# Width of a collisional rf sheath in an argon discharge

## Problem

A capacitive argon discharge at 13.56 MHz has a high-voltage sheath in front of a plane electrode. Resonant charge exchange, Ar⁺ + Ar → Ar + Ar⁺, is the collision process of the ions.

| Quantity | Value |
|---|---|
| gas pressure $p$ | 100 mTorr |
| gas temperature $T$ | 300 K |
| frequency $f=\omega/2\pi$ | 13.56 MHz |
| ion mass $M$ | 39.95 amu |
| time-averaged sheath voltage $V$ | 300 V |
| ion current density $J_i$ | 0.1 mA/cm² |
| charge-exchange cross section $\sigma$ (assumed, independent of speed) | 1.0 nm² |

Find:

1. the ion mean free path $\lambda_i$;
2. the maximum sheath width $s_m$;
3. the amplitude $J_0$ of the rf current density;
4. whether the results agree with the premises of the model.

**Conventions.** The coordinate $x$ runs from the plasma boundary of the sheath, $x=0$, to the electrode, $x=s_m$. The field $E$ is positive towards the electrode, $e$ is the positive elementary charge, and $V$ is the mean potential of the plasma boundary minus that of the electrode.

**Premises.**

- The electrons are cold and have a sharp edge at $x=s(t)$. For $x<s(t)$ the plasma is neutral and $E=0$; for $x>s(t)$ there are ions alone.
- The ion density $n(x)$ is steady, and the ion drift follows the time-averaged field $\bar E(x)$.
- There is no ionization in the sheath, so $J_i$ is the same at every $x$.
- The rf current is sinusoidal. Electrons carry it on the plasma side of the edge and displacement current carries it on the other side.
- $\lambda_i\ll s_m$, and the local drift speed is used throughout the sheath.

## Solution

### Step 1: the mean free path

The ideal gas law gives the density of neutrals, $n_g=p/(k_BT)$, which is 3.22 × 10²¹ m⁻³. Then

$$\lambda_i=\frac{1}{n_g\sigma},$$

which is 0.311 mm.

### Step 2: the drift speed

**Predict:** each charge exchange leaves a new ion at rest. Does the mean speed grow as $\bar E$ or as $\bar E^{1/2}$?

Over one mean free path an ion gains the energy $e\bar E\lambda_i$, so its speed scales as $\bar E^{1/2}$. The numerical factor follows from the velocity distribution. An ion that has moved a distance $y$ from rest has $v^2=2e\bar Ey/M$, and the probability that it has not yet collided is $e^{-y/\lambda_i}$. It spends the time $M\,dv/(e\bar E)$ in the interval $dv$. With a steady rate of new ions,

$$f(v)\propto\exp\left(-\frac{Mv^2}{2e\bar E\lambda_i}\right),\qquad v>0.$$

The mean of this half-Gaussian is the drift speed

$$u=\left(\frac{2e\lambda_i\bar E}{\pi M}\right)^{1/2}.$$

### Step 3: the mean field

Let the sheath be fully expanded, $s=0$, at $\omega t=0$. As the electron edge moves towards the electrode it covers the ion charge:

$$en(s)\frac{ds}{dt}=J_0\sin\omega t .$$

Label each position $x$ by the phase $\phi$ at which the edge passes it, with $0\le\phi\le\pi$. With $q_0=J_0/\omega$, a charge per area,

$$en\,dx=q_0\sin\phi\,d\phi .$$

Gauss's law, integrated from the edge to $x$, gives

$$E(x,t)=\frac{q_0}{\epsilon_0}(\cos\omega t-\cos\phi)\quad\text{for }|\omega t|<\phi,$$

and $E=0$ during the rest of the period $-\pi<\omega t<\pi$.

**Predict:** at which end of the sheath is the mean field largest?

The average over one period is

$$\bar E=\frac{1}{2\pi}\int_{-\phi}^{\phi}\frac{q_0}{\epsilon_0}(\cos\theta-\cos\phi)\,d\theta=\frac{q_0}{\pi\epsilon_0}\,g(\phi),\qquad g=\sin\phi-\phi\cos\phi .$$

Since $g'=\phi\sin\phi\ge0$, the mean field rises from zero at the plasma boundary to $q_0/\epsilon_0$ at the electrode.

### Step 4: width and voltage

Ion continuity reads $enu=J_i$. Put $en=J_i/u$ into the charge relation of Step 3:

$$dx=\frac{q_0}{J_i}\,u\sin\phi\,d\phi,\qquad u=\left(\frac{2e\lambda_iq_0}{\pi^2M\epsilon_0}\right)^{1/2}g^{1/2}.$$

**Predict:** which two integrals over $\phi$ are now needed?

One adds up $dx$ to the width, the other adds up $\bar E\,dx$ to the mean voltage. Define

$$A=\int_0^\pi g^{1/2}\sin\phi\,d\phi,\qquad B=\int_0^\pi g^{3/2}\sin\phi\,d\phi .$$

Numerical integration gives $A$ = 1.949 and $B$ = 3.153. Then

$$s_m=\frac{q_0}{J_i}\left(\frac{2e\lambda_iq_0}{\pi^2M\epsilon_0}\right)^{1/2}A,\qquad V=\frac{q_0}{\pi\epsilon_0}\,\frac{B}{A}\,s_m .$$

### Step 5: the sheath law

The unknown $q_0$ stands in both equations. The second one gives

$$q_0=\frac{\pi\epsilon_0VA}{B\,s_m}.$$

**Predict:** the first equation contains $q_0^{3/2}/s_m$. Which powers of $V$ and $s_m$ will $J_i$ have?

The factor $q_0^{3/2}$ supplies $V^{3/2}s_m^{-3/2}$, and the division by $s_m$ supplies one more power. Insertion gives

$$J_i=C\,\epsilon_0\left(\frac{2e}{M}\right)^{1/2}\frac{V^{3/2}\lambda_i^{1/2}}{s_m^{5/2}},\qquad C=\frac{\sqrt{\pi}\,A^{5/2}}{B^{3/2}},$$

with $C$ = 1.678. This is the collisional rf sheath law at constant ion mean free path. The frequency has dropped out: at given $V$, $J_i$ and $\lambda_i$, it affects $J_0$ but not $s_m$.

### Step 6: the width in numbers

Square the law and solve for the width:

$$s_m^5=\frac{2C^2\epsilon_0^2\,e\,V^3\lambda_i}{M J_i^2}.$$

The units on the right are

$$\frac{(\mathrm{C\,V^{-1}m^{-1}})^2\;\mathrm{C}\;\mathrm{V^3}\;\mathrm{m}}{\mathrm{kg}\,(\mathrm{C\,s^{-1}m^{-2}})^2}
=\frac{\mathrm{C\,V\,s^2\,m^3}}{\mathrm{kg}}=\mathrm{m^5},$$

because $1\ \mathrm{C\,V}=1\ \mathrm{kg\,m^2\,s^{-2}}$.

The factors in SI units are:

- $2e/M$ = 4.83 × 10⁶ C/kg
- $\epsilon_0$ = 8.85 × 10⁻¹² F/m
- $\lambda_i$ = 3.11 × 10⁻⁴ m
- $J_i$ = 1 A/m²

With $V$ = 300 V they give $s_m^5$ = 8950 mm⁵, and the fifth root is

**$s_m$ = 6.17 mm.**

### Step 7: the rf current

The charge amplitude from Step 5 is $q_0$ = 0.0836 nC/cm². With $\omega=2\pi f$ = 8.52 × 10⁷ s⁻¹,

$$J_0=\omega q_0=\frac{\pi\epsilon_0\omega VA}{B\,s_m},$$

so **$J_0$ = 7.12 mA/cm²**.

### Step 8: agreement with the premises

**Predict:** an ion drifts from $x=0$ to the electrode. Does the crossing take less or more than one rf period?

From Step 4, $dx/u=(q_0/J_i)\sin\phi\,d\phi$. The sine integrates to 2 between 0 and $\pi$, so the crossing time is

$$\tau=\frac{2q_0}{J_i},$$

which is 1.67 µs, or 22.7 rf periods. This long crossing agrees with the premise of a steady ion density.

The other ratios are:

- **Collisions.** $\lambda_i/s_m$ = 0.0503, which is below one tenth, as the condition $\lambda_i\ll s_m$ asks.
- **Current.** $J_0/J_i$ = 71.2, so the ion current is less than a tenth of the rf amplitude.
- **Drift in the mean field.** At the electrode $\bar E=q_0/\epsilon_0$ is 944 V/cm and the drift speed $u$ is 6.72 km/s. The rf phase that passes during a typical free flight is $\omega\lambda_i/u$ = 3.94 rad. Since $u$ is largest at the electrode, this phase is larger everywhere else in the sheath. It exceeds 3 rad but stays below one full period at the electrode, so the use of $\bar E$ in the drift speed remains a premise there and is not secured by a large ratio.

### Step 9: a change of voltage

**Predict:** $V$ is doubled while $J_i$ and the gas stay the same. Does $s_m$ double too?

The law gives $s_m\propto V^{3/5}$, so the width grows by the factor $2^{3/5}$ = 1.52. Because $J_0\propto V/s_m$ at fixed frequency, the required rf current grows as $V^{2/5}$, by the factor 1.32.

The sheath widens less and less steeply as the voltage rises, and at any given voltage a larger ion current density makes it thinner. The curves give $s_m$ against $V$ for three values of $J_i$ in argon at 100 mTorr and 300 K, with the assumed cross section of 1.0 nm². The vertical line marks the voltage of the problem, 300 V.

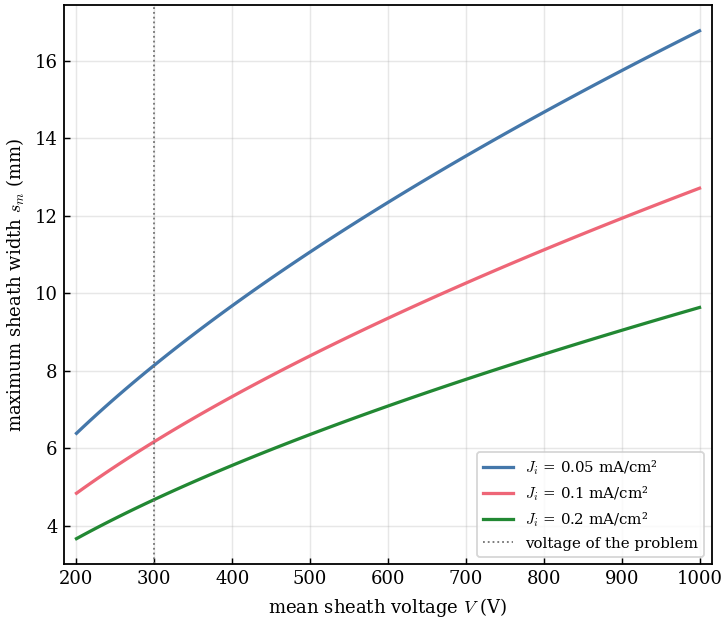

## Answer

| Quantity | Result |
|---|---|
| $\lambda_i$ | 0.311 mm |
| $s_m$ | 6.17 mm |
| $J_0$ | 7.12 mA/cm² |

The ratios $\lambda_i/s_m$ and $J_i/J_0$ and the crossing time agree with the premises; the drift in the mean field remains an assumption near the electrode. These are results of the model with the assumed cross section.